Dear colleague,

The cross section for each product channel of a photodissociation follows from a single wavepacket: you record its amplitude in that channel at one large bond length and Fourier transform the record in time. I shall derive this, prove that it equals the stationary formula written with scattering states, and prove that the sum over channels is fixed by the autocorrelation function. I then apply all three formulas to a model of the Br and Br* branching in the visible band of IBr.

1. Premises and conventions

I use SI units, and a stationary state of energy E has the time factor exp(−iEt/ħ). A prime means d/dR and a dagger the conjugate transpose. An asterisk means the complex conjugate, except in Br*, the spin-orbit excited bromine atom.

(a) The molecule is a diatomic with bond length R and reduced mass μ. Its axis is fixed in space, so rotation is left out. It starts in a normalised bound state ψ₀(R), of energy E₀, on a ground electronic state that is uncoupled from the excited states in the absence of light.

(b) The excited states are N orthonormal diabatic electronic states, with no derivative coupling between them. A nuclear wavefunction is then a column of N functions of R, the scalar product is ⟨f|g⟩ = ∫ f†g dR, and the Hamiltonian is

H = −(ħ²/2μ) d²/dR² + V(R).   (1)

The matrix V is real, symmetric, piecewise continuous and bounded below. Its off-diagonal elements transfer amplitude between the states and are kept to all orders. I call a wavefunction regular if it vanishes at the inner end of the range of R. That end is R = 0, or R → −∞ if a repulsive wall is continued there.

(c) Beyond a finite distance Rₐ, the matrix V is constant and diagonal, with elements Δₙ. There each diabatic state is a product channel, and Δₙ is its threshold. The energy E₀ lies below the whole spectrum of H. The energy E = E₀ + ħω reached with one photon lies above every threshold, so each channel has a real wavenumber and speed,

kₙ = √[2μ(E − Δₙ)]/ħ,   vₙ = ħkₙ/μ.   (2)

(d) The light is a classical field ℰe cos ωt, with e a real unit vector. It acts through the electric dipole interaction and is treated to first order in ℰ. Of the dipole operator I keep the elements dₙ(R) that join the ground state to the N excited states. They define the column Φ with components

Φₙ(R) = [dₙ(R)·e] ψ₀(R).   (3)

I take Φ to vanish for R ≥ Rₐ. It is not normalised to one, because it carries the strength of the transition.

The wavepacket is Φ propagated without the field, and the autocorrelation function is its overlap with its own starting value:

χ(R,t) = exp(−iHt/ħ) Φ,   C(t) = ⟨Φ|χ(t)⟩.   (4)

Finally, I define the partial cross section σₙ as you would count it: the steady rate per molecule at which fragments leave in channel n, divided by the incident photon flux.

2. An identity and a lemma

For any two columns f and g, the potential cancels from f†Hg − (Hf)†g, because V is real and symmetric. What remains is a total derivative,

f†Hg − (Hf)†g = −(ħ²/2μ)(f†g′ − f′†g)′.

Integrate this from the inner end to a point R∞ ≥ Rₐ. If f and g are regular, the inner end contributes nothing, and

∫ [f†Hg − (Hf)†g] dR = −(ħ²/2μ)(f†g′ − f′†g) at R∞.   (5)

Now let f be a regular solution of Hf = Ef. Beyond Rₐ its components have the form aₙ exp(ikₙR) + bₙ exp(−ikₙR), an outgoing and an incoming wave. The probability current in channel n is

(ħ/μ) Im(fₙ* fₙ′) = vₙ(|aₙ|² − |bₙ|²).

With g = f, the left side of (5) is zero and the right side is −iħ times the sum of these currents. Hence

Σₙ vₙ|aₙ|² = Σₙ vₙ|bₙ|².   (6)

If all the bₙ vanish, so do all the aₙ, and conversely. The solution then vanishes together with its derivative beyond Rₐ, and by the uniqueness theorem for linear differential equations it vanishes everywhere. This is the lemma: a regular solution of Hf = Ef that is purely outgoing, or purely incoming, is zero.

3. The wave driven by the light

Switch the field on from the remote past with a factor exp(ηt/ħ), where η is a small positive energy. To first order in ℰ the ground state is undepleted, and the excited-state wavefunction Ψ obeys

iħ ∂Ψ/∂t = HΨ − ℰ cos(ωt) exp(ηt/ħ) exp(−iE₀t/ħ) Φ.

Write the cosine as half the sum of exp(−iωt) and exp(+iωt), and take the first term. The solution that vanishes in the remote past is

Ψ(t) = (iℰ/2ħ) ∫ exp[−iH(t − t₁)/ħ] exp[−i(E + iη)t₁/ħ] Φ dt₁,

with t₁ running from −∞ to t, as differentiation with respect to t confirms. Using the elapsed time t − t₁ as the integration variable brings out the wavepacket (4):

Ψ(R,t) = (iℰ/2ħ) exp[−i(E + iη)t/ħ] A(R,E),   (7)

A(R,E) = ∫₀^∞ exp[i(E + iη)t/ħ] χ(R,t) dt.   (8)

So the steady wave made by your monochromatic laser is, apart from a known factor, the time Fourier transform of the wavepacket. The wavepacket does not depend on ω, so one propagation serves every photon energy allowed by premise (c).

To find the form of A at large R, apply E + iη − H to the integrand of (8). By the Schrödinger equation for χ, this is the same as applying −iħ ∂/∂t. The integrand is Φ at t = 0 and tends to zero as t → ∞, so

(E + iη − H) A = iħΦ.   (9)

Beyond Rₐ the source vanishes and the channels are uncoupled. Each component Aₙ is therefore a combination of exp(iκₙR) and exp(−iκₙR), where κₙ = √[2μ(E + iη − Δₙ)]/ħ is taken with a positive imaginary part. The norm of χ is constant in time, so by (8) the norm of A is at most ħ/η times that of Φ. This excludes the growing exponential exp(−iκₙR).

Now let η → 0. The regular solutions of (9) differ from one another by combinations of the N regular homogeneous solutions, and the absence of incoming waves imposes N linear conditions on the N coefficients. By the lemma these conditions have a unique solution at η = 0, so the limit exists, and

Aₙ(R,E) = αₙ(E) exp(ikₙR) for R ≥ Rₐ,   (10)

with constants αₙ. From here on A denotes this limit.

The second term of the cosine gives the same expressions with E₀ − ħω in place of E. That energy lies below the spectrum of H, so the wavenumbers are imaginary, the wave decays exponentially beyond Rₐ, and it carries no fragments away.

4. Cross sections from the channel amplitudes

By (7) and (10), the current leaving in channel n is

vₙ (ℰ/2ħ)² |Aₙ(R∞,E)|².

The cycle-averaged intensity of the light is ε₀cℰ²/2, so the photon flux is ε₀cℰ²/(2ħω). In the quotient the field strength cancels, leaving ωvₙ|Aₙ|²/(2ħε₀c). With vₙ = ħkₙ/μ this is the first result:

σₙ(ω) = [ω kₙ/(2ε₀cμ)] |Aₙ(R∞,E)|².   (11)

The prefactor belongs to the convention (8), in which the time integral has no factor of 2π or ħ in front. Because Aₙ is a single outgoing wave, its modulus is the same at every R∞ ≥ Rₐ, and so is σₙ.

5. The scattering states

The equation Hf = Ef has N independent regular solutions, which can be chosen real because V is real. Make them the columns of a matrix U(R). Beyond Rₐ, the component in channel m of solution j can be written

Uₘⱼ = (2πħvₘ)^(−1/2) [Pₘⱼ exp(ikₘR) + Pₘⱼ* exp(−ikₘR)],   (12)

which defines a constant complex matrix P. If P annihilated a nonzero column, the corresponding combination of solutions would be purely incoming, against the lemma. So P has an inverse.

Define ψₙ⁻(E) as column n of UP⁻¹. Its component in channel m, beyond Rₐ, is

(2πħvₘ)^(−1/2) [δₘₙ exp(ikₘR) + Bₘₙ exp(−ikₘR)],   (13)

where B = P*P⁻¹. This state has an outgoing wave in channel n alone, while its incoming waves may occupy every channel; the minus sign labels this boundary condition. Equation (6), applied to an arbitrary combination of the ψₙ⁻, says that B preserves the length of every column. Thus B is unitary.

The factor (2πħvₘ)^(−1/2) makes these states energy-normalised. Eigenstates of H at different energies E and Ẽ are orthogonal, so their overlap is concentrated at E = Ẽ, and its weight comes from the infinite outer region. There, in each channel, the product of two outgoing waves or of two incoming waves integrates over the half line to a delta function of weight π in the difference of wavenumbers. Since dE/dk = ħv, this equals πħv δ(E − Ẽ). Products of an outgoing with an incoming wave oscillate with the sum of the wavenumbers and give no delta function.

After multiplication by 1/(2πħv), the outgoing waves contribute the weight δₙₘ/2 and the incoming waves the weight (B†B)ₙₘ/2. As B is unitary,

⟨ψₙ⁻(E)|ψₘ⁻(Ẽ)⟩ = δₙₘ δ(E − Ẽ).   (14)

6. The stationary formula

Put f = ψₙ⁻ and g = A in (5). We have Hψₙ⁻ = Eψₙ⁻ and, from (9), HA = EA − iħΦ. The terms in E cancel. Since Φ vanishes beyond Rₐ, the left side becomes −iħMₙ, where

Mₙ(E) = ⟨ψₙ⁻(E)|Φ⟩ = ⟨ψₙ⁻(E)|d·e|ψ₀⟩.

On the right side insert (10) and (13). Complex conjugation turns each incoming wave of ψₙ⁻ into a multiple of exp(ikₘR). This is proportional to Aₘ, so it drops out of f†g′ − f′†g, and B disappears. The single outgoing wave becomes exp(−ikₙR) and contributes 2ikₙαₙ(2πħvₙ)^(−1/2). The right side is therefore −iħvₙαₙ(2πħvₙ)^(−1/2), and

Mₙ(E) = √[vₙ/(2πħ)] exp(−ikₙR∞) Aₙ(R∞,E).   (15)

This step shows why the minus states are the ones to use: having one outgoing wave, each of them picks out the amplitude of one product channel. Equation (15) gives vₙ|Aₙ|² = 2πħ|Mₙ|², and substitution in (11) gives the second result:

σₙ(ω) = [πω/(ε₀c)] |⟨ψₙ⁻(E)|d·e|ψ₀⟩|².   (16)

7. The sum over channels

Use (5) once more, with f = g = A. By (9) the left side is

−iħ⟨A|Φ⟩ − iħ⟨Φ|A⟩ = −2iħ Re⟨Φ|A⟩.

By (10) the right side is −iħ Σₙ vₙ|Aₙ(R∞,E)|². Equating them,

Σₙ vₙ|Aₙ(R∞,E)|² = 2 Re⟨Φ|A⟩.   (17)

From (4) and (8), ⟨Φ|A⟩ is the integral of exp(iEt/ħ)C(t) over positive times. Since H is self-adjoint, C(−t) = C(t)*, so the complex conjugate of that integral is the same integral over negative times. Twice the real part is thus the integral over all times. Multiplying (17) by ω/(2ħε₀c) and using (11), I obtain the third result:

σ(ω) = Σₙ σₙ(ω) = [ω/(2ħε₀c)] ∫ exp(iEt/ħ) C(t) dt.   (18)

Here t runs from −∞ to ∞, and the integral means the limit η → 0 with the convergence factor exp(−η|t|/ħ) inherited from (8).

8. Branching ratios

The factors common to all channels cancel from ratios of (11). The branching ratio of two channels, and the fraction βₙ of all fragments that appear in channel n, are

σₙ/σₘ = kₙ|Aₙ|²/(kₘ|Aₘ|²),   βₙ = kₙ|Aₙ|²/Σₘ kₘ|Aₘ|².   (19)

They are independent of the field strength and of the overall scale of the transition dipoles. The weights kₙ are there because |Aₙ|² measures a density, whereas you count a current.

The limit η → 0 has to be taken at fixed R∞. To first order in η, κₙ = kₙ + iη/(ħvₙ). If you keep a finite damping in (8), the quantity |Aₙ|² therefore falls with R∞ as exp[−2ηR∞/(ħvₙ)]. The slower channel is attenuated more, and the ratio comes to depend on where you record it.

Equations (11), (16), (18) and (19) hold under premises (a) to (d): a fixed axis, a finite set of diabatic states, potentials and a source of finite range, all channels open, and a weak field.

9. A two-channel model of IBr

The given masses are 126.9 amu for iodine and 78.92 amu for bromine, so μ = 48.7 amu. Every other parameter is assumed, and the results belong to the model, not to the real molecule.

Channel 1 is I + Br, with its threshold at zero energy. Channel 2 is I + Br*, with an assumed threshold Δ = 0.45 eV. The potentials are made of straight pieces:

V₂₂ = Δ + F₂(R₁ − R) for R < R₁, and Δ beyond;

V₁₁ = Δ + F₁(R₁ − R) for R < R₁, Δ from R₁ to R₂, Δ − F₁(R − R₂) from R₂ to Rₐ, and zero beyond;

V₁₂ = W from R₁ to R₂, and zero elsewhere.

I assume F₁ = 2 eV/Å, F₂ = 1 eV/Å, R₁ = 2.9 Å, R₂ = 3.4 Å and W = 0.01 eV. Continuity of V₁₁ then fixes Rₐ = R₂ + Δ/F₁ = 3.62 Å. Curve 1 lies above curve 2 at short range and below it at long range, so the two curves cross, with the crossing drawn out into a plateau on which they are coupled.

The initial state is a harmonic ground level with assumed energy E₀ = −1.8 eV, centre R₀ = 2.5 Å and vibrational quantum ħω₀ = 0.03 eV. I assume that state 1 is dark and that state 2 has a constant transition dipole component d = 0.2 debye along e. Then Φ₁ = 0 and

Φ₂ = d (πs²)^(−1/4) exp[−(R − R₀)²/(2s²)],

with s = √[ħ/(μω₀)] = 0.0535 Å. I cut this Gaussian off at R₁, where it has fallen to 7.4 × 10⁻¹³ of its peak.

On each slope the homogeneous solutions are the Airy functions Ai(ξₙ) and Bi(ξₙ), with

ξₙ = (Vₙₙ − E)/(Fₙℓₙ),   ℓₙ = [ħ²/(2μFₙ)]^(1/3).

On the plateau, the sum and the difference of the two components are uncoupled waves with wavenumbers q₊ = √[2μ(E − Δ − W)]/ħ and q₋ = √[2μ(E − Δ + W)]/ħ. Beyond R₂, channel 2 is free. For R < R₁ the regular matrix U is diagonal, with elements Ai(ξ₁) and Ai(ξ₂). Matching values and derivatives at each joint carries it out to Rₐ, where (12) gives P.

For the stationary formula (16), the overlap is Mₙ = [(P⁻¹)₂ₙ]* Q, with Q = ∫ Ai(ξ₂)Φ₂ dR. To evaluate Q, write Ai(ξ) as 1/(2π) times the integral of exp(iu³/3 + iξu) over all real u. Integrating the Gaussian over all R produces a factor exp(−λu²), with λ = s²/(2ℓ₂²), and the shift u → u − iλ removes the quadratic term from the exponent. With ξ₀ the value of ξ₂ at R₀,

Q = d (4πs²)^(1/4) exp(λξ₀ + 2λ³/3) Ai(ξ₀ + λ²).   (20)

At the energies used below, this agrees with a quadrature over the cut-off Gaussian to more figures than I quote.

For (11) and (18), I obtain the time transform A by solving (9). For R < R₁ its second component reads

A₂″ − ξ₂A₂/ℓ₂² = (2iμ/ħ)Φ₂.

The Wronskian of Ai and Bi with respect to ξ is 1/π. Variation of parameters then gives the regular particular solution

−i(2πμℓ₂/ħ) [Bi(ξ₂) J₋(R) + Ai(ξ₂) J₊(R)],

where J₋ is the integral of Ai(ξ₂)Φ₂ over bond lengths below R, and J₊ is the integral of Bi(ξ₂)Φ₂ over bond lengths above R. At R₁ this solution joins onto −iΛ Bi(ξ₂), with Λ = 2πμℓ₂Q/ħ. Let Y(R) be the homogeneous solution that continues the column (0, Bi(ξ₂)) outward from R₁. Adding a regular homogeneous solution ΛUγ, I have for R ≥ R₁

A = Λ(Uγ − iY).   (21)

The two constants in the column γ are fixed by the outgoing conditions Aₙ′ = ikₙAₙ at Rₐ, and (11) then gives σ₁ and σ₂. The particular solution is purely imaginary and Φ is real, so Re⟨Φ|A⟩ = ΛQ Re γ₂. Twice this quantity is the transform of the autocorrelation function in (18).

Here are the results at three given photon energies, with cross sections in cm². The partial cross sections come from (11), and the total comes separately from (18).

ħω (eV) | σ₁, Br | σ₂, Br* | total σ | Br* fraction β₂
2.60 | 1.57 × 10⁻¹⁹ | 2.80 × 10⁻¹⁹ | 4.37 × 10⁻¹⁹ | 0.641
2.65 | 4.15 × 10⁻¹⁹ | 8.35 × 10⁻¹⁹ | 1.25 × 10⁻¹⁸ | 0.668
2.70 | 2.54 × 10⁻¹⁹ | 6.14 × 10⁻¹⁹ | 8.68 × 10⁻¹⁹ | 0.708

In each row the partial cross sections add up to the total, apart from rounding, and the stationary formula (16) reproduces both of them. At 2.65 eV, for instance, it gives σ₁ = 4.15 × 10⁻¹⁹ cm² and σ₂ = 8.35 × 10⁻¹⁹ cm².

The Br* fraction is larger at the highest energy than at the lowest, and the plateau shows why. Drop the waves reflected at the joints. A wave entering in channel 2 then divides equally between the sum and difference combinations, which acquire a relative phase φ = (q₋ − q₊)(R₂ − R₁). The fraction left in channel 2 is cos²(φ/2), which is 0.639, 0.678 and 0.710 at the three energies, each within a twentieth of the tabulated value. At these three energies, where φ < π, the faster fragments accumulate a smaller φ, and more of them stay on the diabatic curve that leads to Br*.

The photon energy ħω is varied in the plot, with the coupling held at W = 0.01 eV and the plateau length at R₂ − R₁ = 0.50 Å. The curves are the fractions with reflections dropped, cos²(φ/2) for Br* and sin²(φ/2) for Br, and they show the balance shifting towards Br* as the fragments get faster. The points, which come from (19) with all reflections kept, lie close to the curves at the three tabulated energies.

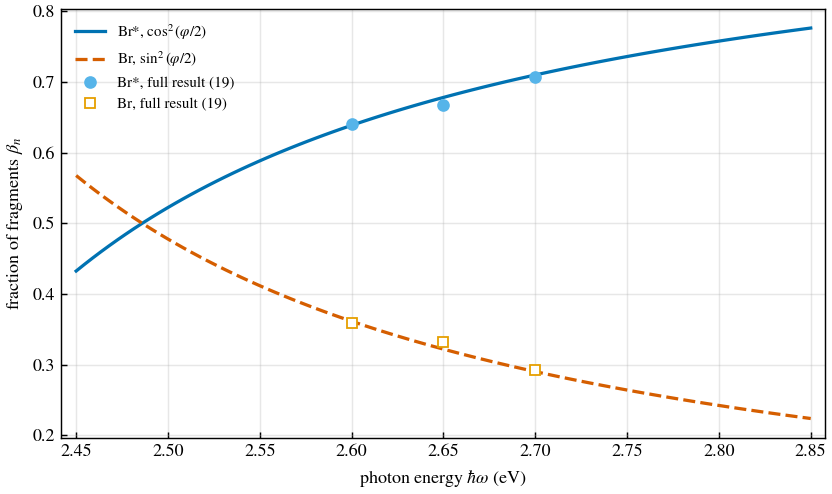

At 2.65 eV the channel wavenumbers are k₁ = 141 Å⁻¹ and k₂ = 96.5 Å⁻¹. The ratio of squared amplitudes, |A₂|²/|A₁|² = 2.93, exceeds the ratio of fragment currents by the factor k₁/k₂ = 1.46. With the weights of (19), the model's branching ratio is σ(Br*)/σ(Br) = 2.01.